Gimbal friction moment and the quarter-radius lift-off limit

STATEMENT

A rigid circular wafer of radius R is pressed on a Winkler pad and slides over it with friction coefficient μ > 0. Its carrier is held by a moment-free gimbal whose pivot lies on the wafer axis at height h > 0 above the polished face. Let N be the total normal load, p0 = N/(πR²) the mean pressure, and x the distance from the wafer centre toward the leading edge, which is the edge that the oncoming pad reaches first. Then:

(a) The wafer touches the pad over its whole face if and only if

μh ≤ R/4.

(b) In that range the contact pressure is

p(x) = p0 (1 + 4μh x/R²).

The pressure is highest at the leading edge, p0(1 + 4μh/R), and lowest at the trailing edge, p0(1 − 4μh/R).

(c) For R/4 < μh < R the trailing part of the wafer is lifted off and there is one partial-contact equilibrium. For μh ≥ R there is no equilibrium.

PREMISES AND CONVENTIONS

1. Axes. The origin is the centre of the polished face, x points to the leading edge, y lies across the sliding direction, and z points up, away from the pad. The pivot is at (0, 0, h).

2. Motion. Wafer and platen turn about their axes with the same constant angular velocity Ω. The wafer turns about its own symmetry axis, whose direction is fixed in space.

3. Rigidity. Wafer and carrier form one rigid, rotationally symmetric body. No retaining ring shares the load.

4. Pad. The pad pushes back at each point with the pressure p = k w where the local indentation w is positive, and with p = 0 where w is zero or negative. The foundation stiffness k is a constant with the unit of pressure per length. The pad does not pull.

5. Friction. The shear stress on the wafer is μp, with constant μ, and is directed along the velocity of the pad relative to the wafer.

6. Gimbal. The pivot transmits forces but no moment about a horizontal axis. The weight of the body acts along the wafer axis and is included in N.

7. Small tilt. The tilt enters the indentation w. In the directions and lever arms of the forces the face is treated as horizontal.

"Full contact" means w ≥ 0 over the whole face, so that a single edge point with zero pressure still counts as touching.

PROOF

Step 1. The sliding velocity is uniform.

Let d be the vector from the platen axis to the wafer axis, r the vector from the wafer centre to a point of the face, and ẑ the upward unit vector. The pad at this point moves with Ω ẑ × (d + r), the wafer with Ω ẑ × r. The difference is

v = Ω ẑ × d,

which does not depend on r. The pad therefore moves past every point of the wafer in the same direction and with the same speed V = |Ω| |d|. Since the pad arrives at the leading edge first, and this edge lies at x = +R, the pad moves toward −x relative to the wafer.

By premise 5 the force on an area element dA of the wafer is

df = (−μp, 0, p) dA.

Step 2. The moment balance fixes the centre of pressure.

The vector from the pivot to the element is (x, y, −h). The moment of df about the pivot is the cross product

(x, y, −h) × (−μp, 0, p) dA = (y p, μh p − x p, μ y p) dA.

The angular momentum of the body is constant, because a symmetric body spins at a constant rate about an axis fixed in space. The total moment is therefore zero. The pivot reaction has no lever arm about the pivot, the weight acts along a line through the pivot, and the gimbal transmits no horizontal moment. The two horizontal components of the contact moment must thus vanish by themselves:

∫ y p dA = 0,
∫ x p dA = μh ∫ p dA = μh N.

In words, the centre of pressure lies at (μh, 0). It is displaced toward the leading edge by the distance μh. The friction force pulls the face backward below the pivot and so turns the leading edge down into the pad; the added pressure there supplies the opposing moment.

The same result has a geometric form. The resultant contact force has the components (−μN, 0, N) and must pass through the pivot. Followed down from the pivot by the height h, its line moves by μh in the +x direction and meets the face at x = μh.

Step 3. The wafer tilts along the sliding direction.

The face is rigid and plane, so the indentation is a linear function of position,

w = w0 + θx + ηy,

with three constants. The pressure is k w where w > 0 and zero elsewhere. If θ and η were both zero, the pressure would be uniform and its centre would be at the origin, contrary to μh > 0. So the gradient (θ, η) is not zero. Let n be the unit vector along it.

Both the disc and the pressure are mirror-symmetric about the line through the centre along n. The centre of pressure therefore lies on this line. Pair each point with its mirror image in the diameter perpendicular to n. The point on the side of +n has a pressure at least as high as its partner, and since the load is positive and the gradient is not zero, it is higher for a set of pairs of nonzero area. The centre of pressure is thus a positive multiple of n. By Step 2 it is (μh, 0), so n points along +x. Hence η = 0 and θ > 0.

Step 4. The pressure in full contact.

Suppose that w ≥ 0 on the whole face. Then p = k(w0 + θx) everywhere. Two integrals over the disc are needed. By symmetry ∫ x dA = 0. In polar coordinates, with x = r cos φ and dA = r dr dφ,

∫ x² dA = ∫₀ᴿ r³ dr · ∫₀²ᵖⁱ cos²φ dφ = (R⁴/4) · π = πR⁴/4,

where the upper limit of the angular integral is 2π. The load condition gives

N = ∫ p dA = k w0 πR², so k w0 = p0.

The moment condition gives

kθ πR⁴/4 = μh N = μh p0 πR², so kθ = 4μh p0/R².

Inserting both constants yields

p(x) = p0 (1 + 4μh x/R²),

which is the pressure law in (b). The tilt is θ = 4μh p0/(kR²). The stiffness k sets the tilt, but it cancels from the pressure.

Step 5. The quarter-radius limit.

The linear pressure has its minimum over the disc at x = −R:

p(−R) = p0 (1 − 4μh/R).

If full contact exists, this value cannot be negative, hence μh ≤ R/4. Conversely, if μh ≤ R/4, the linear law is nonnegative on the whole disc, agrees with the pad law, and satisfies the load and moment conditions. It is then an equilibrium with full contact. This proves (a), and Step 6 shows that no partial-contact equilibrium competes with it.

At the limit μh = R/4 the trailing edge carries zero pressure and the leading edge carries 2p0. For a given friction coefficient the greatest pivot height with full contact is

h* = R/(4μ),

and for a given pivot height the greatest friction coefficient is μ* = R/(4h). Neither depends on the load or on the pad stiffness.

Step 6. Beyond the limit.

In partial contact the line w = 0 crosses the disc at x = bR with −1 < b < 1. Put s = x/R. The pressure is p = G(s − b) for s > b, with a constant G > 0, and zero for s ≤ b. A strip at s has the length 2R√(1 − s²) and the width R ds. The centre of pressure, in units of R, is therefore

m(b) = ∫ s (s − b) √(1 − s²) ds / ∫ (s − b) √(1 − s²) ds,

both integrals running from b to 1. The moment balance demands m(b) = μh/R.

The function m increases with b. To prove it, take b < b′, write f(s) = (s − b)√(1 − s²) for s > b, and abbreviate m = m(b), m′ = m(b′). The pressure weight that belongs to b′ is ρ(s) f(s), where

ρ(s) = 0 for b < s ≤ b′,
ρ(s) = (s − b′)/(s − b) = 1 − (b′ − b)/(s − b) for s > b′.

This ρ never decreases with s, and it rises strictly for s > b′. By the definition of m, ∫ (s − m) f ds = 0. A constant times this integral can be subtracted, so

(m′ − m) ∫ ρ f ds = ∫ (s − m) ρ f ds = ∫ (s − m) [ρ(s) − ρ(m)] f ds.

In the last integrand the first two factors never have opposite signs, and both are positive for s above the larger of m and b′. The integral is positive, hence m′ > m.

At the lower end, b = −1, odd integrands drop out and

m(−1) = ∫ s² √(1 − s²) ds / ∫ √(1 − s²) ds = (π/8)/(π/2) = 1/4,

the integrals running from −1 to 1. At the upper end b < m(b) < 1 forces m → 1 as b → 1. Since m is continuous and increasing, each value of μh/R between 1/4 and 1 belongs to one b. Values up to 1/4 belong to no partial contact, and values of 1 or more belong to no contact state. This proves (c) and completes the uniqueness in Step 5.

For calculation, put b = cos γ and s = cos φ, with 0 < γ < π. The two integrals, now over φ from 0 to γ, become

J0 = ∫ (cos φ − cos γ) sin²φ dφ
 = (sin³γ)/3 − (cos γ)(γ − sin γ cos γ)/2,

J1 = ∫ cos φ (cos φ − cos γ) sin²φ dφ
 = γ/8 − (sin 4γ)/32 − (cos γ sin³γ)/3.

The contact edge follows from J1/J0 = μh/R. The load is N = 2GR²J0, so G = πp0/(2J0), and the pressure at the leading edge is

p(R) = πp0 (1 − cos γ)/(2J0).

For γ → π one has J0 → π/2 and p(R) → 2p0, which joins the full-contact result at the limit.

Step 6 is illustrated by the relative pressure p/p0 along the diameter y = 0, from the trailing edge at x/R = −1 to the leading edge at x/R = 1, with two full-contact profiles for comparison. At μh/R = 1/4 the pressure just reaches zero at the trailing edge; at μh/R = 0.404 and 0.589 the contact begins only at x/R = −1/2 and 0. As the contact shrinks, the pressure at the leading edge rises from 2p0 at the limit to 4.71p0 when the contact edge reaches the wafer centre.

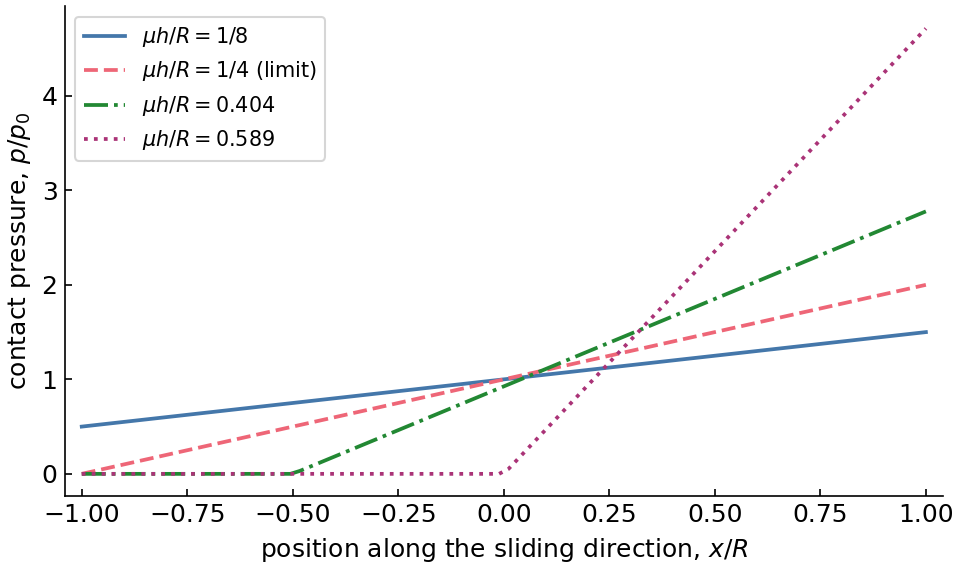

CONSEQUENCE FOR REMOVAL IN FULL CONTACT

Let the local removal rate follow Preston's law, rate = K p V, with constant K. The pressure pattern stands still in the axes x, y, while the wafer turns beneath its carrier axis as one body with the carrier. A wafer point at radius r passes through x = r cos φ, with φ running uniformly through a full turn. Its mean pressure is

(1/2π) ∫ p0 (1 + 4μh r cos φ/R²) dφ = p0,

because the cosine averages to zero. The sliding speed V is the same everywhere by Step 1. The removal per turn is then the same at all radii, although the instantaneous pressure is not uniform.

NUMERICAL ILLUSTRATION: A SAPPHIRE WAFER CLOSE TO LIFT-OFF

A c-plane sapphire wafer of diameter 50 mm and thickness 0.43 mm is mounted on a rigid carrier plate. The pivot height is 15 mm and the mean pressure is 20 kPa. The friction coefficient is assumed to be 0.4, and the pad stiffness is assumed to be 20 GPa/m. The results below are those of this model.

Limit. The displacement of the centre of pressure is μh = 6.00 mm, against R/4 = 6.25 mm. The wafer is in full contact. With the assumed friction coefficient the limiting pivot height is h* = 15.625 mm, so the remaining height margin is 0.625 mm. At the given pivot height, lift-off begins when the friction coefficient exceeds μ* = 0.417.

Forces. The load is N = 39.3 N, the friction force is μN = 15.7 N, and its moment about the pivot is μhN = 0.236 N m.

Pressures. The relative pressure change from centre to edge is 4μh/R = 0.960. This gives

leading edge: 39.2 kPa
centre: 20 kPa
trailing edge: 0.800 kPa

Tilt. The mean indentation is p0/k = 1000 nm, and the tilt is θ = 3.84 × 10⁻⁵ rad. From centre to edge the face drops or rises by θR = 960 nm, which is less than one thousandth of the pivot height. The indentation left at the trailing edge is 40 nm.

Compression of the sapphire. Let the mount suppress lateral strain, and treat each column of the wafer as compressed uniaxially along the c axis. Its shortening under the pressure p is then pt/C33, where t is the thickness and C33 = 500.9 GPa (compiled value, Oses 2018). The pad shortens by p/k under the same pressure. The ratio of the two is kt/C33 = 1.72 × 10⁻⁵. The two compliances add in series, 1/k′ = 1/k + t/C33, and the combination obeys the same linear law with k′ in place of k. Since the stiffness cancels from the pressure, the edge pressures and the lift-off limit stay as calculated.